Fastest-growing dendrite tip: the small-overpotential assumption

1. Model and conventions

• The tip is a metal sphere of radius r, with isotropic interface energy γ and volume per atom Ω. Its speed v is the normal speed of its surface. The shank behind it is left out of the model.
• On a lateral film, take a hemisphere centred on an ion-blocking face of the film, with the film thick compared with r. A radial field sends no flux through that face, so hemisphere and sphere have the same v.
• Ions of charge ze form an ideal dilute solute, with number density c₀ far from the tip and Ωc₀ ≪ 1. They move by diffusion with coefficient D, without migration. The diffusion field is quasi-steady.
• The interface is in local equilibrium at uniform temperature T. Boltzmann's constant is k and the elementary charge is e.
• The overpotential η is the tip potential minus the equilibrium potential of flat metal at c₀. Deposition means η < 0. Tips of different radius are compared at the same η.

Assumption under study: ze|η| ≪ kT. It is dropped in section 4. All the premises above are kept.

2. Growth law

Capillarity. Enlarging the sphere by dr adds 4πr² dr/Ω atoms and interface energy 8πγr dr. The chemical potential per atom therefore exceeds that of flat metal by 2γΩ/r.

Local equilibrium. The Nernst equation with this shift fixes the ion density c_s at the surface:

c_s = c₀ exp[−(ze|η| − 2γΩ/r)/kT].  (1)

Diffusion. At distance ρ from the centre, the solution of Laplace's equation is c = c₀ − (c₀ − c_s) r/ρ. The inward flux at the surface is D(c₀ − c_s)/r. Each ion adds volume Ω, so

v = ΩD(c₀ − c_s)/r.  (2)

For a growing tip vr/D = Ω(c₀ − c_s) < Ωc₀ ≪ 1, consistent with the quasi-steady premise.

Scaled variables:

u = ze|η|/kT,  ℓ = 2γΩ/kT,  y = ℓ/r,  V = ΩDc₀/ℓ = Dc₀kT/(2γ).

Here u is the drive, ℓ the capillary length and y the scaled curvature. Equations (1) and (2) become

v = V g(y),  g(y) = y[1 − exp(−(u − y))].  (3)

The tip grows for 0 < y < u, that is, for r above the critical radius

r_c = ℓ/u = 2γΩ/(ze|η|).

The factor y favours sharp tips, which collect a larger flux. The bracket favours blunt tips, which lose less of the drive to capillarity.

3. Where the assumption enters

The bracket in (3) is the fractional depletion at the surface, 1 − c_s/c₀ = 1 − exp(−s), with net drive s = u − y. For a growing tip 0 < s < u. So u ≪ 1 allows the replacement 1 − exp(−s) → s, which gives

g ≈ y(u − y).

This parabola peaks at y = u/2, with height u²/4. In ordinary units:

r₀ = 2ℓ/u = 4γΩ/(ze|η|) = 2r_c,  (4)

v₀ = Vu²/4 = Dc₀(ze|η|)²/(8γkT).  (5)

The assumption is used in this one step, the linearisation of (1). Both the factor 2 in r₀ = 2r_c and the square law in |η| come from the parabola.

4. Dropping the assumption

Differentiate (3) as it stands:

dg/dy = 1 − (1 + y) exp(y − u).

This is positive at y = 0, negative at y = u and strictly decreasing in between. There is thus a single maximum, at y_m, where

y_m + ln(1 + y_m) = u.  (6)

Equivalently, (1 + y_m) exp(1 + y_m) = exp(1 + u). With W the principal branch of the Lambert function, defined by W(x) exp W(x) = x,

y_m = W(exp(1 + u)) − 1.

By (6), the surface density at the fastest tip is c_s/c₀ = 1/(1 + y_m). The bracket in (3) is then y_m/(1 + y_m), and the fastest radius and speed are

r_m = ℓ/y_m,  v_m = V y_m²/(1 + y_m).

Divide by (4) and (5):

r_m/r₀ = u/(2y_m),  v_m/v₀ = 4y_m²/[u²(1 + y_m)].  (7)

Both ratios are functions of u alone: γ, Ω, D and c₀ have cancelled.

5. First correction

Expand (6):

u = 2y_m − y_m²/2 + y_m³/3 − …

Insert y_m = u/2 + au² + bu³ + … and match powers.

Order u²: 2a − 1/8 = 0, so a = 1/16.
Order u³: 2b − a/2 + 1/24 = 0, so b = −1/192.

Hence y_m = (u/2)(1 + u/8 − u²/96 + …), and (7) gives

r_m/r₀ = 1 − u/8 + 5u²/192 + O(u³),  (8)

v_m/v₀ = 1 − u/4 + 11u²/192 + O(u³).  (9)

To first order, the fastest tip is sharper by the fraction ze|η|/(8kT) and slower by the fraction ze|η|/(4kT).

Origin of the signs. The next term of 1 − exp(−s) is −s²/2, which adds −y(u − y)²/2 to g. At y = u/2 this term equals −u³/16. Divided by the peak height u²/4, it gives the −u/4 of (9). Its slope at the same point is +u²/8, so it pushes the peak towards larger y, that is, smaller r.

6. The first correction bounds the error

Speed. For s > 0,

s − s²/2 < 1 − exp(−s) < s.

The upper inequality gives g(y_m) < y_m(u − y_m) ≤ u²/4. The lower one gives g(y_m) ≥ g(u/2) > (u²/4)(1 − u/4). For every u > 0, therefore,

1 − u/4 < v_m/v₀ < 1.  (10)

Radius. For y > 0,

2y/(2 + y) < ln(1 + y) < y.

The lower inequality holds because the difference of its two sides vanishes at y = 0 and has the positive derivative y²/[(1 + y)(2 + y)²]. Put into (6), the upper inequality gives u < 2y_m. The lower one gives

u > y_m(4 + y_m)/(2 + y_m) > 8y_m/(4 + y_m),

where the last step uses (4 + y_m)² > 8(2 + y_m). Rearranged, this is u/(2y_m) + u/8 > 1. For every u > 0, therefore,

1 − u/8 < r_m/r₀ < 1.  (11)

So (4) and (5) overestimate radius and speed, and the first-order terms overestimate the reductions.

7. Consequence for the square law

Define the local exponent n = d ln v_m/d ln|η| at fixed T. Since dg/dy = 0 at the maximum, the shift of y_m drops out of the derivative:

dv_m/du = V y_m exp(y_m − u) = V y_m/(1 + y_m).

Multiply by u/v_m:

n = u/y_m = r_m/r_c = 2 − u/4 + O(u²).  (12)

The exponent equals the fastest radius measured in critical radii. By (6), n = 1 + ln(1 + y_m)/y_m, which falls from 2 towards 1 as u grows.

8. Size for an Ag dendrite on a lateral AgI film

Apply the model of section 1 to Ag⁺ ions, z = 1, at T = 350 K. The voltage scale is kT/(ze) = 30.2 mV. Each millivolt of overpotential lowers the ratio r_m/r₀ by 0.414 % and the ratio v_m/v₀ by 0.829 %, to first order.

In the table, "first" means (8) or (9) cut after the term in u, and "full" means (7).

|η| (mV)   u   r_m/r₀ first   r_m/r₀ full   v_m/v₀ first   v_m/v₀ full
3   0.0995   0.988   0.988   0.975   0.976
10   0.332   0.959   0.961   0.917   0.923
30   0.995   0.876   0.898   0.751   0.798
60   1.99   0.751   0.828   0.503   0.662

Tolerance. By (10), v_m stays within 10 % of v₀ for |η| up to 12.1 mV. Solving (7) puts the actual crossing at 13.3 mV. The radius falls 10 % below r₀ at 29.2 mV.

How far can the overpotential rise before the linearised results (4) and (5) fail? The plot shows r_m/r₀ and v_m/v₀ against |η| for z = 1 and T = 350 K, from the full result (7) and from the first-order forms 1 − u/8 and 1 − u/4. Each full curve lies between its first-order line and 1, as (10) and (11) require, and the speed leaves the 10 % tolerance at less than half the overpotential at which the radius does.

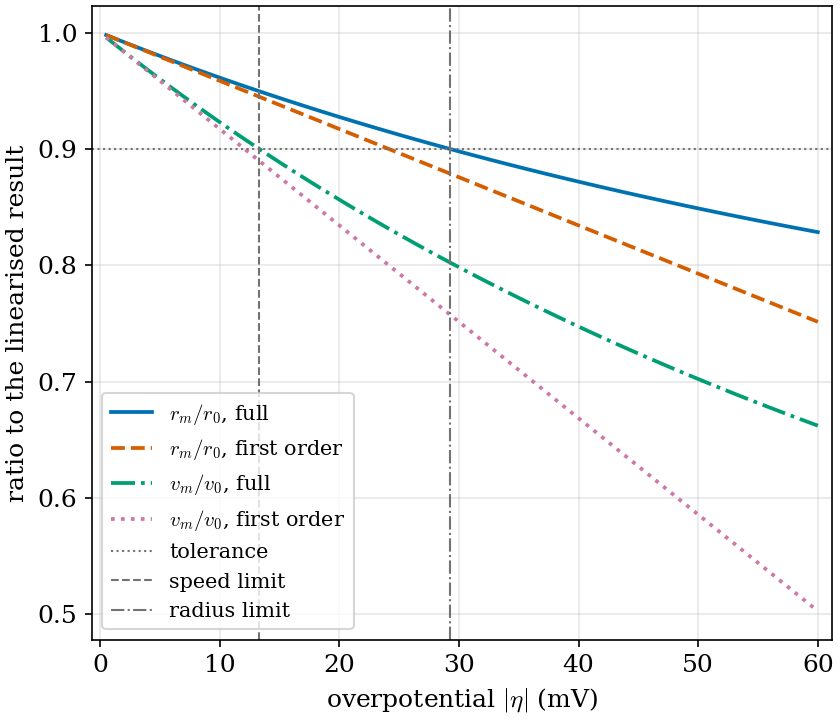

Absolute values need four more parameters. Assume γ = 0.5 J/m², Ω = 0.02 nm³, D = 10⁻⁷ cm²/s and c₀ = 10¹⁹ cm⁻³. The lengths and speeds that follow belong to this model and are not properties of Ag or AgI. Here Ωc₀ = 2.0 × 10⁻⁴ and ℓ = 4.14 nm.

At |η| = 10 mV, the critical radius is 12.5 nm, and:

• Linearised, (4) and (5): r₀ = 25.0 nm, v₀ = 13.3 nm/s.
• With the first correction: radius 23.93 nm, speed 12.18 nm/s.
• Full, (7): r_m = 24.00 nm, v_m = 12.26 nm/s.

At this overpotential the first correction lowers the radius by 4.1 % and the speed by 8.3 %, against full reductions of 3.9 % and 7.7 %. The exponent (12) is n = 1.92. At 60 mV, where u is close to 2, the speed is 34 % below (5) and the exponent has fallen to 1.66.